# Termination condition of the asymptotic iteration method

## 1. Definitions and result

Let $L_0(x)$ and $S_0(x)$ be real analytic on an open interval $I$, and consider

$$y''=L_0\,y'+S_0\,y. \tag{1}$$

Primes denote $d/dx$. The solutions of (1) are analytic on $I$. Differentiate repeatedly, each time eliminating $y''$ by (1):

$$y^{(k+2)}=L_k\,y'+S_k\,y, \tag{2}$$

$$L_k=L_{k-1}'+S_{k-1}+L_0L_{k-1},\qquad S_k=S_{k-1}'+S_0L_{k-1}. \tag{3}$$

With the convention $L_{-1}=1$, $S_{-1}=0$, equation (2) holds for $k\ge-1$ and (3) for $k\ge0$. Define

$$\delta_k=L_kS_{k-1}-L_{k-1}S_k,\qquad k\ge0,$$

so that $\delta_0=-S_0$. The iteration *terminates* at step $k$ if $\delta_k\equiv0$ on $I$. Where the denominators are nonzero, this reads $S_k/L_k=S_{k-1}/L_{k-1}$.

**Statement I.** The condition $\delta_k\equiv0$ is equivalent to the existence of a nonzero polynomial solution of (1) of degree at most $k$.

Equation (1) is of *hypergeometric type* if $L_0=\tau/\sigma$ and $S_0=-\gamma/\sigma$, that is,

$$\sigma y''-\tau y'+\gamma y=0. \tag{4}$$

Here $\sigma$ and $\tau$ are real polynomials of degree at most 2 and 1, both independent of the constant $\gamma$, and $\sigma$ has no zero in $I$. Equation (4) fixes the sign convention for $\tau$.

**Statement II.** For (4),

$$\delta_k=\frac{1}{\sigma^{k+1}}\prod_{n=0}^{k}(\gamma-\gamma_n),\qquad \gamma_n=n\tau'-\tfrac12n(n-1)\sigma''. \tag{5}$$

The roots of $\delta_k$ in $\gamma$ are therefore $\gamma_0,\dots,\gamma_k$, independent of $x$.

## 2. Route A: Wronskians of the derivatives

**A1. $\delta_k$ as a ratio of Wronskians.** Take two linearly independent solutions $u,v$ of (1) and set

$$W_n=u^{(n)}v^{(n+1)}-u^{(n+1)}v^{(n)}.$$

By Abel's identity $W_0'=L_0W_0$, so $W_0$ has no zero in $I$. Equation (2) at the indices $k-1$ and $k$ gives

$$\begin{pmatrix}u^{(k+1)}&v^{(k+1)}\\u^{(k+2)}&v^{(k+2)}\end{pmatrix}=\begin{pmatrix}S_{k-1}&L_{k-1}\\S_k&L_k\end{pmatrix}\begin{pmatrix}u&v\\u'&v'\end{pmatrix}.$$

Take determinants:

$$W_{k+1}=\delta_k\,W_0. \tag{6}$$

**A2. Statement I.** Suppose a nonzero polynomial of degree at most $k$ solves (1). Choose it as $u$. Then $u^{(k+1)}=u^{(k+2)}=0$, so $W_{k+1}\equiv0$, and (6) gives $\delta_k\equiv0$.

Conversely, let $\delta_k\equiv0$, so that $W_{k+1}\equiv0$. If $v^{(k+1)}\equiv0$, then $v$ is the required polynomial. Otherwise there is a subinterval on which $v^{(k+1)}\ne0$, and there

$$\left(\frac{u^{(k+1)}}{v^{(k+1)}}\right)'=-\frac{W_{k+1}}{\left(v^{(k+1)}\right)^2}=0.$$

The ratio is a constant $C$. Hence $(u-Cv)^{(k+1)}$ vanishes on the subinterval and, by the identity theorem for analytic functions, on all of $I$. The solution $u-Cv$ is a polynomial of degree at most $k$. It is nonzero because $u$ and $v$ are independent.

**A3. Differentiated equation.** Differentiate (4) $n$ times by the Leibniz rule. Since $\sigma'''=0$ and $\tau''=0$,

$$(\sigma y'')^{(n)}=\sigma y^{(n+2)}+n\sigma'y^{(n+1)}+\tfrac12n(n-1)\sigma''y^{(n)},$$

$$(\tau y')^{(n)}=\tau y^{(n+1)}+n\tau'y^{(n)}.$$

Collect terms. The coefficient of $y^{(n)}$ contains the $\gamma_n$ of (5):

$$\sigma y^{(n+2)}=(\tau-n\sigma')\,y^{(n+1)}-(\gamma-\gamma_n)\,y^{(n)}. \tag{7}$$

**A4. Statement II.** Insert (7) for $u^{(n+2)}$ and $v^{(n+2)}$ in

$$W_{n+1}=u^{(n+1)}v^{(n+2)}-u^{(n+2)}v^{(n+1)}.$$

The terms with $\tau-n\sigma'$ cancel, leaving

$$W_{n+1}=\frac{\gamma-\gamma_n}{\sigma}\,W_n. \tag{8}$$

Apply (8) for $n=0,\dots,k$:

$$W_{k+1}=\frac{W_0}{\sigma^{k+1}}\prod_{n=0}^{k}(\gamma-\gamma_n).$$

Comparison with (6) and division by $W_0$ give (5). ∎

## 3. Route B: Riccati equation and counting of roots

**B1. The ratio of the coefficients.** Suppose $L_{k-1}\not\equiv0$. On a subinterval $J$ where it has no zero, put $\alpha=S_{k-1}/L_{k-1}$. From (3),

$$S_{k-1}'=S_k-S_0L_{k-1},\qquad L_{k-1}'=L_k-S_{k-1}-L_0L_{k-1}.$$

Insert these in the quotient rule for $\alpha'$:

$$\alpha'-\alpha^2-L_0\alpha+S_0=-\frac{\delta_k}{L_{k-1}^2}. \tag{9}$$

With $D=d/dx$, equation (9) is equivalent to the operator identity

$$D^2-L_0D-S_0=(D-L_0-\alpha)(D+\alpha)+\frac{\delta_k}{L_{k-1}^2}.$$

At termination $\alpha$ thus obeys a Riccati equation, and the operator of (1) splits into two first-order factors.

**B2. Statement I.** Let $\delta_k\equiv0$. The function

$$y=\exp\left(-\int\alpha\,dx\right) \tag{10}$$

is annihilated by $D+\alpha$, so it solves (1) on $J$. By (2),

$$y^{(k+1)}=L_{k-1}\,(y'+\alpha y)=0.$$

Hence $y$ coincides on $J$ with a nonzero polynomial $p$ of degree at most $k$. The analytic function $p''-L_0p'-S_0p$ vanishes on $J$, hence on $I$.

In the remaining case $L_{k-1}\equiv0$, the recursion gives $L_k=S_{k-1}$ and $\delta_k=S_{k-1}^2$. Termination then forces $S_{k-1}\equiv0$, and by (2) every solution has $y^{(k+1)}=0$.

Conversely, let $p$ be a nonzero polynomial solution of degree at most $k$. By (2),

$$S_{k-1}p+L_{k-1}p'=0,\qquad S_kp+L_kp'=0.$$

By uniqueness for the initial-value problem, $p$ and $p'$ have no common zero in $I$. The determinant of this linear system, which is $\delta_k$, therefore vanishes at every point.

**B3. Degree in $\gamma$.** For (4), $S_0=-\gamma/\sigma$ is linear in $\gamma$ and $L_0$ is free of it. So $L_k$ and $S_k$ are polynomials in $\gamma$, and differentiation in $x$ does not raise their degree. Let $[m]$ stand for any polynomial in $\gamma$ of degree at most $m$, with $[-1]=0$. The induction hypothesis is

$$L_{2m-1}=S_0^{\,m}+[m-1],\qquad S_{2m-1}=[m].$$

It holds for $m=0$ by the starting convention. Two steps of (3) give

$$L_{2m}=[m],\qquad S_{2m}=S_0^{\,m+1}+[m],$$

$$L_{2m+1}=S_0^{\,m+1}+[m],\qquad S_{2m+1}=[m+1],$$

which closes the induction. Then $\delta_{2m}=-S_0^{\,2m+1}+[2m]$ and $\delta_{2m+1}=S_0^{\,2m+2}+[2m+1]$. For either parity of $k$,

$$\delta_k=\left(\frac{\gamma}{\sigma}\right)^{k+1}+[k]. \tag{11}$$

**B4. The roots.** Write (4) as the eigenvalue problem $Ty=\gamma y$ with $T=\tau D-\sigma D^2$. Put $\sigma=\sigma_0+\sigma_1x+\sigma_2x^2$ and $\tau=\tau_0+\tau_1x$. Then

$$Tx^n=\left[n\tau_1-n(n-1)\sigma_2\right]x^n+n\left[\tau_0-(n-1)\sigma_1\right]x^{n-1}-n(n-1)\sigma_0\,x^{n-2}.$$

So $T$ maps the polynomials of degree at most $k$ into themselves. Its matrix $T_k$ in the basis $1,x,\dots,x^k$ is triangular. Since $\tau_1=\tau'$ and $\sigma_2=\sigma''/2$, the diagonal entries are $\gamma_0,\dots,\gamma_k$.

Each diagonal entry is an eigenvalue, and its eigenvector is a polynomial solution of (4) of degree at most $k$. By B2, $\delta_k$ vanishes at each of these values of $\gamma$.

**B5. Statement II.** If $\gamma_0,\dots,\gamma_k$ are distinct, they exhaust the roots of the polynomial (11), which has degree $k+1$. Its leading coefficient $\sigma^{-(k+1)}$ fixes the prefactor, and (5) follows.

Coincidences are governed by

$$\gamma_n-\gamma_m=(n-m)\left[\tau_1-(n+m-1)\sigma_2\right].$$

For given $k$ and $\sigma$ they occur at finitely many values of $\tau_1$. At fixed $x$, $\gamma$, $\sigma$ and $\tau_0$, both sides of (5) are polynomials in $\tau_1$. They agree outside a finite set, hence for all $\tau_1$. ∎

## 4. What each route assumes

Both routes start from (2) and (3), and both need $\sigma\ne0$ on $I$ for Statement II.

**Route A**

- It uses a basis of two solutions with $W_0\ne0$, supplied by the existence theorem for linear equations and Abel's identity.
- Analyticity turns a vanishing Wronskian into linear dependence on the whole interval.
- The degree bounds on $\sigma$ and $\tau$ cut off the Leibniz sums in A3.
- The constant $\gamma$ is held fixed, and the $\gamma_n$ need not be distinct.

**Route B**

- It uses no basis of solutions. It constructs one solution by (10) and takes the converse from the uniqueness theorem.
- The ratio $\alpha$ needs $L_{k-1}\ne0$ on a subinterval; the case $L_{k-1}\equiv0$ is treated separately. Analyticity extends the solution from $J$ to $I$.
- The degree bounds make the polynomials of degree at most $k$ an invariant space of $T$.
- The constant $\gamma$ is varied, so the degree count needs $\sigma$ and $\tau$ to be independent of it. Distinctness of the $\gamma_n$ is assumed first and removed in B5.

Route A also shows, by (7), that $y^{(n)}$ obeys an equation of type (4) with $\tau-n\sigma'$ and $\gamma-\gamma_n$ in place of $\tau$ and $\gamma$. Route B also shows that $\sigma^{k+1}\delta_k$ is the characteristic polynomial of $T_k$.

Statement I requires $\delta_k$ to vanish identically. For hypergeometric type, (5) shows that a zero at one point of $I$ implies this. For general coefficients it does not: $y''=xy$ has $\delta_0=-x$, which vanishes at the origin, yet no nonzero constant solves the equation.

Neither route uses a boundary condition or a norm. Identifying the roots with bound states is a separate step.

## 5. Harmonic model of the O₂ vibration

Model the molecule as two atoms of mass $m$, with reduced mass $\mu=m/2$ and no rotation. The bond displacement $q$ ranges over the whole real line in the potential $Kq^2/2$:

$$-\frac{\hbar^2}{2\mu}\frac{d^2\psi}{dq^2}+\frac12Kq^2\psi=E\psi.$$

Set $\omega=\sqrt{K/\mu}$, $\ell=\sqrt{\hbar/(\mu\omega)}$, $x=q/\ell$ and $\psi=e^{-x^2/2}y$. Then

$$y''=2xy'-\gamma y,\qquad \gamma=\frac{2E}{\hbar\omega}-1.$$

This is (4) with $\sigma=1$ and $\tau=2x$, so $L_0=2x$, $S_0=-\gamma$ and $\gamma_n=2n$. Direct iteration of (3) reproduces (5):

| $k$ | $L_k$ | $S_k$ | $\delta_k$ |
|---|---|---|---|
| 0 | $2x$ | $-\gamma$ | $\gamma$ |
| 1 | $4x^2+2-\gamma$ | $-2\gamma x$ | $\gamma(\gamma-2)$ |
| 2 | $8x^3+12x-4\gamma x$ | $\gamma(\gamma-4-4x^2)$ | $\gamma(\gamma-2)(\gamma-4)$ |

The roots give

$$E_n=\hbar\omega\left(n+\tfrac12\right).$$

At $\gamma=2n$ the iteration first terminates at $k=n$, so there is a polynomial solution of degree $n$ and none of lower degree. It is the Hermite polynomial $H_n$, up to a factor. For $n=2$, for instance, $\alpha=S_1/L_1=-8x/(4x^2-2)$, and (10) gives $y\propto4x^2-2$.

The determinant $\delta_k$ is plotted against $\gamma$ for $k=0,\dots,3$, with $\sigma=1$ and $\tau=2x$, for which it does not depend on $x$. Each curve crosses zero at $\gamma_0,\dots,\gamma_k$. A further step of the iteration thus leaves all earlier roots in place and adds one new root, which gives the next level.

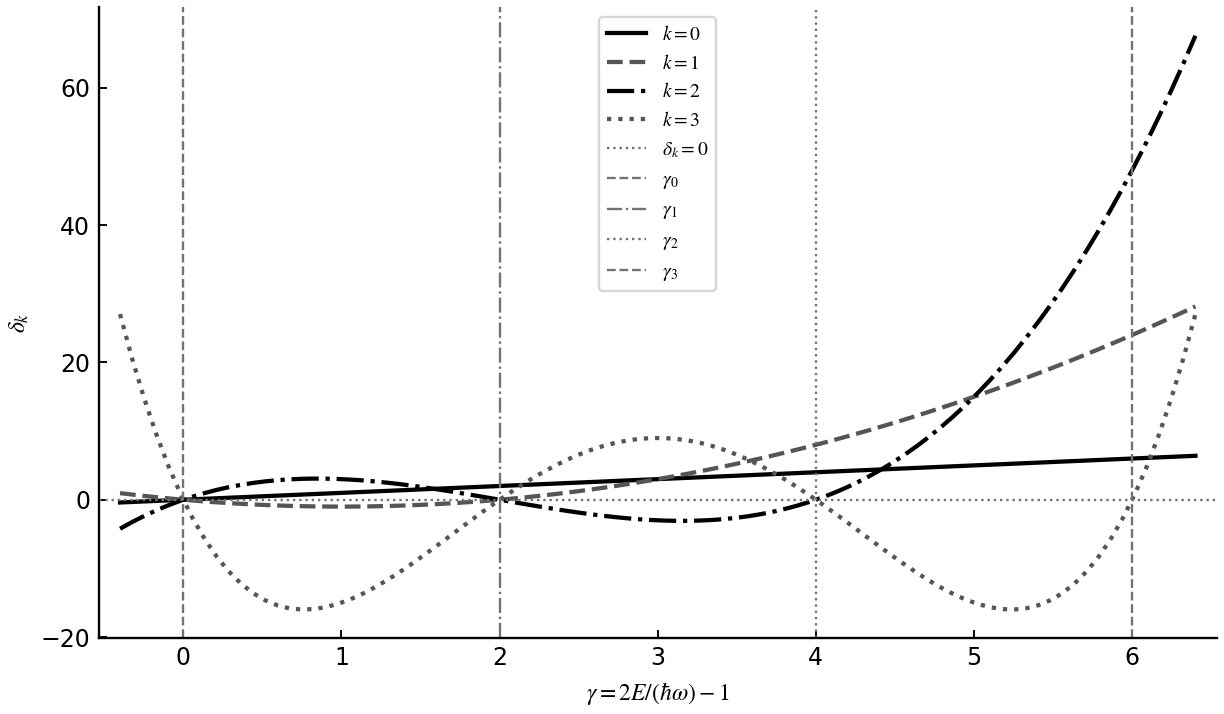

The functions $e^{-x^2/2}H_n$ are square integrable and complete in $L^2(\mathbb R)$. The Hamiltonian is self-adjoint, so an eigenfunction of any other energy would be orthogonal to all of them and would vanish. The $E_n$ are thus all the bound-state energies.

Take $m$ = 16 amu and an assumed force constant $K$ = 1200 N/m. The model then has $\hbar\omega$ = 198 meV, a wavenumber $\omega/(2\pi c)$ = 1596 cm⁻¹ and a length $\ell$ = 5.14 pm. Termination at $k=3$ yields its four lowest levels:

| $n$ | $\gamma_n$ | $H_n(x)$ | $E_n$ (eV) |
|---|---|---|---|
| 0 | 0 | $1$ | 0.099 |
| 1 | 2 | $2x$ | 0.297 |
| 2 | 4 | $4x^2-2$ | 0.495 |
| 3 | 6 | $8x^3-12x$ | 0.692 |